## Heat loss and the liquid layer in explosive crystallisation

A silicon film crystallises explosively at steady speed $v$. Liquid fills the gap between the crystallising interface at $T_c$ and the melting interface at $T_a<T_c$. Without heat loss its thickness is

$$d_0=-\frac{D}{v}\ln(1-\varepsilon),\qquad \varepsilon=\frac{c_l(T_c-T_a)}{L}<1 .$$

Here $D$ is the liquid diffusivity, and $c_l$ and $L$ are heat capacity and released heat per volume. Densities are equal, properties constant, and temperature uniform across the film. We now drop the assumption of no loss.

### Where it enters

Let $z$ run from the crystallising interface into the liquid, $x=vz/D$, and $w=c_l(T-T_0)/L$, with $T_0<T_a$ the substrate temperature. Write $\varphi=w(0)$.

Without loss, $w''+w'=0$ in the liquid. The bounded solution in the crystal behind is constant, so all released heat flows forward: $w'(0^+)=-1$. Hence $w_0=\varphi-1+e^{-x}$, and $w_0=\varphi-\varepsilon$ gives $x_0=-\ln(1-\varepsilon)$, which is $d_0$.

**Predict:** with $v$, $T_c$ and $T_a$ prescribed, does loss make the liquid thinner or thicker?

### Adding the loss

Let both phases lose $c_l(T-T_0)/\tau$ per volume and time. The crystal has the same heat capacity and diffusivity $rD$. With $\eta=D/(v^2\tau)$,

$$w''+w'=\eta w\ \text{(liquid)},\qquad r w''+w'=\eta w\ \text{(crystal)}.$$

The crystal solution that decays backwards is $\varphi e^{px}$, with $rp^2+p=\eta$, so $p=\eta+O(\eta^2)$.

**Predict:** what happens to the forward heat flow?

It shrinks, because the crystal now draws heat:

$$w'(0^+)=-1+r\varphi\eta+O(\eta^2).$$

Set $w=w_0+\eta w_1$ with $w_1(0)=0$. Integrating the liquid equation once gives

$$w_1'+w_1=r\varphi+\int_0^x w_0\,dy .$$

The right side is positive, since the liquid is hotter than $T_0$. So $w_1>0$: at a given distance the liquid is hotter, and it reaches $T_a$ later. **The layer is thicker.**

Multiplying by $e^x$ and integrating again,

$$w_1(x_0)=\varphi(r\varepsilon+x_0-\varepsilon)+2\varepsilon-(2-\varepsilon)x_0 .$$

**Predict:** how does this move the melting interface?

Expand $w=\varphi-\varepsilon$ about $x_0$, where $w_0'=-(1-\varepsilon)$:

$$\boxed{\;\delta d=\frac{D}{v}\,\frac{\eta\,w_1(x_0)}{1-\varepsilon}\;}$$

For $\varepsilon\to0$ this becomes $\delta d/d_0\to r\eta\varphi$, the fraction of the released heat that flows back into the crystal.

### Size with 20 K between the interfaces

Take a model silicon front with these assumed parameters:

| Quantity | Value |
|---|---|
| $D$ | 2 × 10⁻⁵ m²/s |
| $c_l$ | 2.5 × 10⁶ J/(m³ K) |
| $L$ | 4 × 10⁹ J/m³ |
| $v$ | 10 m/s |
| $T_c-T_0$ | 600 K |
| $r$ | 0.5 |
| $\tau$ | 5 µs |

Then $\varepsilon=$ 0.0125, $\eta=$ 0.0400 and $d_0=$ 25.2 nm. The first correction is $\delta d=$ 0.192 nm, or 0.764 % of $d_0$. Solving the same equations without expanding in $\eta$ gives 0.190 nm.

Expanding in $\eta$ replaces the full thickness by a straight line; both are plotted against $\eta$, with $\tau$ varied, 20 K between the interfaces and the other parameters as in the table. Both curves rise from $d_0$ and nearly coincide at the model front, while at larger $\eta$ the first-order line overestimates the thickening.

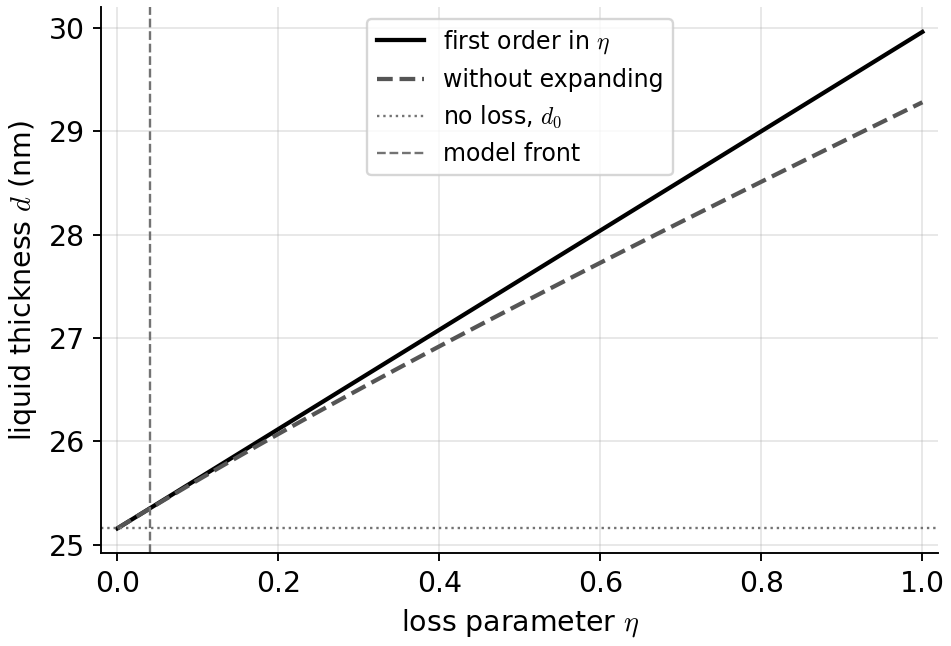

**Predict:** what does doubling $\tau$ do to the first correction?

It halves it, since $\delta d\propto\eta\propto1/\tau$.